# Closed radiation logarithms for the hydrogen atom

Dear colleague,

The radiation length of your liquid hydrogen target rests on two numbers, the elastic and the inelastic radiation logarithm of the hydrogen atom:

$$L_{\rm rad}=\ln\frac{1}{2\alpha}+\frac{13}{12},\qquad L'_{\rm rad}=\ln\frac{1}{2\alpha}+\frac{23}{12}.$$

The five problems below build them from the radiation of a deflected electron and then apply them to the target.

**Conventions.** I set $\hbar=c=1$. The electron mass is $m$, the Bohr radius is $a_0=1/(\alpha m)$ and the classical electron radius is $r_e=\alpha/m$. An electron of energy $E$ emits a photon of energy $k=yE$ and exchanges momentum $q$ with the atom.

**Premises.**

- The energy $E$ tends to infinity at fixed $y$, with $0<y<1$. The smallest longitudinal momentum transfer is the difference of the momenta before and after emission, $\delta=m^2y/[2E(1-y)]$. It tends to zero, so $\mathbf q$ is transverse.
- One Coulomb exchange with the atom and one radiated photon are kept. Spins and polarisations are summed or averaged.
- The nucleus is a fixed point charge. The atomic electron acts through its charge density at every $q$. Its recoil, its exchange with the beam electron and its own radiation are left out, and so are the atomic excitation energies.

## Problem 1. Radiation from one kick

The beam electron receives a transverse momentum $\mathbf q=m\boldsymbol\Delta$. Let $\mathbf u$ be the angle of the photon to the incoming electron in units of $m/E$. Measured from the direction of the total momentum after the kick, the angle is $\mathbf u'=\mathbf u-\boldsymbol\Delta$. The leading high-energy emission amplitudes, taken here as the starting point, give the photon number

$$\frac{dN}{d\ln y}=\frac{\alpha}{2\pi^2}\int d^2u\,\Big\{[1+(1-y)^2]\,|\mathbf J|^2+y^2S^2\Big\},$$

$$\mathbf J=\frac{\mathbf u}{1+u^2}-\frac{\mathbf u'}{1+u'^2},\qquad S=\frac{1}{1+u^2}-\frac{1}{1+u'^2}.$$

The term with $\mathbf J$ conserves the electron helicity, and the term with $S$ flips it. Integrate over the photon angle.

### Solution

The cross term in $|\mathbf J|^2$ follows from $2\,\mathbf u\cdot\mathbf u'=(1+u^2)+(1+u'^2)-(2+\Delta^2)$. The terms with a single denominator then cancel, and

$$|\mathbf J|^2=\frac{2+\Delta^2}{(1+u^2)(1+u'^2)}-\frac{1}{(1+u^2)^2}-\frac{1}{(1+u'^2)^2}.$$

Each squared denominator integrates to $\pi$. For the mixed one, a Feynman parameter $x$ combines the two factors into $1+(\mathbf u-x\boldsymbol\Delta)^2+x(1-x)\Delta^2$. A shift of $\mathbf u$ gives

$$\int\frac{d^2u}{(1+u^2)(1+u'^2)}=\pi\kappa,\qquad \kappa=\int_0^1\frac{dx}{1+x(1-x)\Delta^2}=\frac{4\,\mathrm{arsinh}(\Delta/2)}{\Delta\sqrt{\Delta^2+4}}.$$

The photon number is therefore

$$\frac{dN}{d\ln y}=\frac{\alpha}{2\pi}\Big\{[1+(1-y)^2]\,g_J+y^2g_S\Big\},$$

$$g_J=(2+\Delta^2)\kappa-2,\qquad g_S=2-2\kappa.$$

With $p=x(1-x)$ the same functions read

$$g_J=\int_0^1dx\,\frac{(1-2p)\Delta^2}{1+p\Delta^2},\qquad g_S=\int_0^1dx\,\frac{2p\,\Delta^2}{1+p\Delta^2}.$$

Since $\int_0^1p\,dx=1/6$, a weak kick gives $g_J\to2\Delta^2/3$ and $g_S\to\Delta^2/3$. This quadratic rise turns the Coulomb factor $1/q^4$ into a logarithmic integral over $q$.

## Problem 2. The kick delivered by a hydrogen atom

The atom starts in its ground state $|0\rangle$ and ends in state $|n\rangle$. The nucleus and the electron at $\mathbf r$ have opposite charges, so the small-angle Coulomb cross section is

$$d\sigma_n=\frac{4\alpha^2}{q^4}\,\big|\langle n|1-e^{i\mathbf q\cdot\mathbf r}|0\rangle\big|^2\,d^2q.$$

Find the weights of elastic events, $n=0$, and of inelastic events, $n\neq0$ summed over bound and continuum states.

### Solution

The ground-state density is $e^{-2r/a_0}/(\pi a_0^3)$. Its form factor is

$$F(q)=\frac{4}{qa_0^3}\int_0^\infty r\,e^{-2r/a_0}\sin(qr)\,dr=\Big(1+\frac{q^2a_0^2}{4}\Big)^{-2}.$$

For $n=0$ the matrix element is $1-F$. The elastic weight is

$$W_{\rm el}=(1-F)^2.$$

For $n\neq0$ the nuclear term drops out by orthogonality. Because excitation energies are left out, all final states share the same $\mathbf q$, and completeness gives $\sum_n|\langle n|e^{i\mathbf q\cdot\mathbf r}|0\rangle|^2=1$. Removing the ground-state term leaves

$$W_{\rm in}=1-F^2.$$

The sum is $W_{\rm el}+W_{\rm in}=2-2F$. At large $q$ it tends to 2, one unit for the nucleus and one for the electron. At small $q$ the two weights differ in order: $W_{\rm el}$ falls as $q^4$ and $W_{\rm in}$ as $q^2$. The neutral atom thus screens elastic kicks more strongly than inelastic ones.

## Problem 3. The constant beside the logarithm

Combine Problems 1 and 2 into the bremsstrahlung cross section. Show that, up to terms that vanish with $\alpha$, each weight $W$ enters through

$$L=1+\int_0^m W(q)\,\frac{dq}{q}.$$

### Solution

Multiplying the kick cross section by the photon number and using $d^2q=2\pi q\,dq$ gives

$$k\frac{d\sigma}{dk}=4\alpha r_e^2\int_0^\infty\frac{d\Delta}{\Delta^3}\,W\,\Big\{[1+(1-y)^2]\,g_J+y^2g_S\Big\}.$$

I subtract the weak-kick form of $g_J$ below $\Delta=1$ and add it back. The part added back is $\tfrac23\Lambda$, with $\Lambda=\int_0^mW\,dq/q$. The remainder is

$$\int_0^\infty\frac{d\Delta}{\Delta^3}\,W\Big[g_J-\tfrac23\Delta^2\,\theta(1-\Delta)\Big].$$

Here $W$ may be replaced by 1 as $\alpha\to0$, for three reasons:

- At fixed $\Delta$ the form factor is $F=[1+\Delta^2/(4\alpha^2)]^{-2}$, which tends to zero, so $W\to1$.
- Both weights lie between 0 and 1.
- The rest of the integrand is absolutely integrable. It vanishes in proportion to $\Delta$ at the origin, and it falls as $\ln\Delta/\Delta^3$ at infinity.

Dominated convergence then justifies the replacement. The same argument holds for $g_S$ with $\tfrac13\Delta^2$.

With $s=\Delta^2$ and $d\Delta/\Delta^3=ds/(2s^2)$, both remainders need the integral

$$\int_0^\infty\frac{ds}{s}\Big[\frac{1}{1+ps}-\theta(1-s)\Big]=-\ln(1+p)+\ln\frac{1+p}{p}=-\ln p.$$

The integrals over $x$ are $-\int_0^1\ln p\,dx=2$ and $-\int_0^1p\ln p\,dx=5/18$. The remainders are therefore

$$C_J=\frac12\Big(2-\frac{5}{9}\Big)=\frac{13}{18},\qquad C_S=\frac{5}{18}.$$

The two parts of the spectrum are $\tfrac23(\Lambda+\tfrac{13}{12})$ without helicity flip and $\tfrac13(\Lambda+\tfrac56)$ with it. Inserting them and collecting powers of $y$ gives

$$k\frac{d\sigma}{dk}=4\alpha r_e^2\Big\{\Big(\frac43-\frac43y+y^2\Big)(\Lambda+1)+\frac{1-y}{9}\Big\}.$$

The combination $\Lambda+1$ is the radiation logarithm $L$. Its 1 comes from kicks with $q$ of order $m$, where the weak-kick form of the radiation no longer holds. The term $(1-y)/9$ is kept apart by convention.

## Problem 4. The two logarithms in closed form

Evaluate $L_{\rm rad}$ with $W_{\rm el}$ and $L'_{\rm rad}$ with $W_{\rm in}$.

### Solution

Set $t=q^2a_0^2/4$, so that $dq/q=dt/(2t)$ and $F=(1+t)^{-2}$. The upper limit $q=m$ becomes $T=1/(4\alpha^2)$. A geometric sum gives

$$\frac{1-(1+t)^{-n}}{t}=\sum_{j=1}^{n}(1+t)^{-j}.$$

Integrating term by term yields

$$I_n=\int_0^T\frac{1-(1+t)^{-n}}{t}\,dt=\ln(1+T)+\sum_{j=1}^{n-1}\frac{1-(1+T)^{-j}}{j}.$$

For large $T$ this gives $I_2\to\ln T+1$ and $I_4\to\ln T+\tfrac{11}{6}$.

**Elastic part.** The weight is $(1-F)^2=2[1-(1+t)^{-2}]-[1-(1+t)^{-4}]$. Hence

$$\int_0^m(1-F)^2\frac{dq}{q}=\frac12(2I_2-I_4)\to\frac12\ln T+\frac1{12}.$$

**Inelastic part.** The weight is $1-F^2=1-(1+t)^{-4}$. Hence

$$\int_0^m(1-F^2)\frac{dq}{q}=\frac12I_4\to\frac12\ln T+\frac{11}{12}.$$

Since $\tfrac12\ln T=\ln[1/(2\alpha)]$, adding 1 to each gives

$$L_{\rm rad}=\ln\frac{1}{2\alpha}+\frac{13}{12},\qquad L'_{\rm rad}=\ln\frac{1}{2\alpha}+\frac{23}{12}.$$

The values are $L_{\rm rad}$ = 5.310 and $L'_{\rm rad}$ = 6.144.

Their difference is $5/6$, with no logarithm. It comes from $W_{\rm in}-W_{\rm el}=2F(1-F)$, which vanishes both for $qa_0\to0$ and for $qa_0\to\infty$. Their sum is $2\ln[1/(2\alpha)]+3$.

At which momentum transfers does the inelastic logarithm gain its lead over the elastic one? The plot shows both weights of the ground-state atom and their difference against $qa_0$ on a logarithmic axis, so that equal areas contribute equally to the logarithms. The difference is a single hump around $q\sim1/a_0$ whose full area is $5/6$, while at large $q$ the two weights merge and add the same amount to both logarithms.

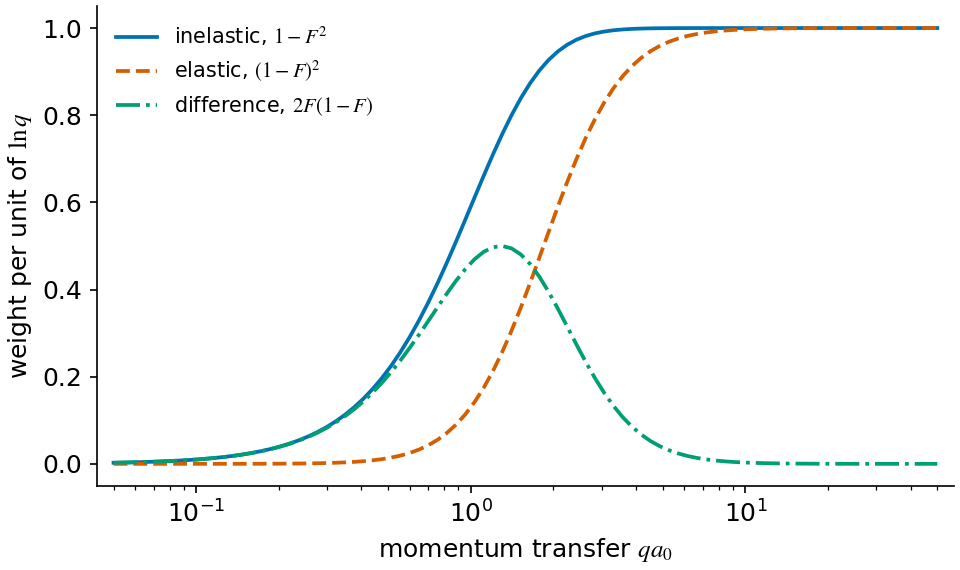

**A check of the whole chain.** Take $y=1/2$ and the physical value of $\alpha$. The integral of Problem 3 with $W=2-2F$ and the full functions $g_J$ and $g_S$, divided by $4\alpha r_e^2$, is 10.611. The closed form, with $L_{\rm rad}+L'_{\rm rad}$ and twice the term $(1-y)/9$, gives 10.611. The two agree within one part in ten thousand.

## Problem 5. Your liquid hydrogen target

Electrons of energy 10¹⁰ eV cross 5 cm of liquid H₂. The density of the model liquid is assumed to be 0.07 g/cm³, and the mass of a hydrogen atom is 1.008 amu. In the independent atom model each molecule counts as two separate ground-state atoms, and the cross sections of all atoms add. Find the radiation length and the mean number of photons per electron between $y_1$ = 0.1 and $y_2$ = 0.5, to first order in the thickness.

### Solution

**Screening.** The momentum $\delta$ grows with $y$, so its largest value in the band belongs to $y_2$. There $\delta a_0$ = 0.0035, which is below one hundredth. I therefore use the limit $\delta\to0$.

**Atoms per volume.** A molecule has twice the cross section of an atom, and there are half as many molecules as atoms. The target thus depends on the atomic density $n=\rho/M_{\rm H}$, which is 4.18 × 10²² cm⁻³.

**Radiation length.** For one atom the elastic and inelastic parts add to

$$k\frac{d\sigma}{dk}=4\alpha r_e^2\Big\{\Big(\frac43-\frac43y+y^2\Big)(L_{\rm rad}+L'_{\rm rad})+\frac{2(1-y)}{9}\Big\}.$$

The polynomial in $y$ integrates to 1 between 0 and 1. The radiation length $X_0$ is defined by this part of the energy loss:

$$\frac1{X_0}=4\alpha r_e^2\,n\,(L_{\rm rad}+L'_{\rm rad})=4\alpha r_e^2\,n\,\Big(2\ln\frac1{2\alpha}+3\Big).$$

This gives $X_0$ = 901 cm for the model liquid. The product $\rho X_0$ is 63.05 g/cm². The density cancels in this product, so the assumed value does not affect it.

**Photon number.** Dividing the spectrum by $y$ and integrating over the band produces two elementary integrals:

$$A=\frac43\ln\frac{y_2}{y_1}-\frac43(y_2-y_1)+\frac{y_2^2-y_1^2}{2},\qquad B=\ln\frac{y_2}{y_1}-(y_2-y_1).$$

For thickness $\ell$ the mean number of photons per electron is

$$N_\gamma=4\alpha r_e^2\,n\ell\,\Big[(L_{\rm rad}+L'_{\rm rad})A+\frac{2B}{9}\Big].$$

With $A$ = 1.73 and $B$ = 1.21, the model target yields $N_\gamma$ = 0.00975. The thickness itself is a fraction 0.00555 of a radiation length.

**Events that change the atom.** The inelastic share of these photons is

$$\frac{L'_{\rm rad}A+B/9}{(L_{\rm rad}+L'_{\rm rad})A+2B/9},$$

which equals 0.536. More than half of the photons in your band therefore accompany the excitation or ionisation of a hydrogen atom. Both $n$ and $\ell$ cancel in this share, so it holds for any density and any thickness to which the first-order treatment applies.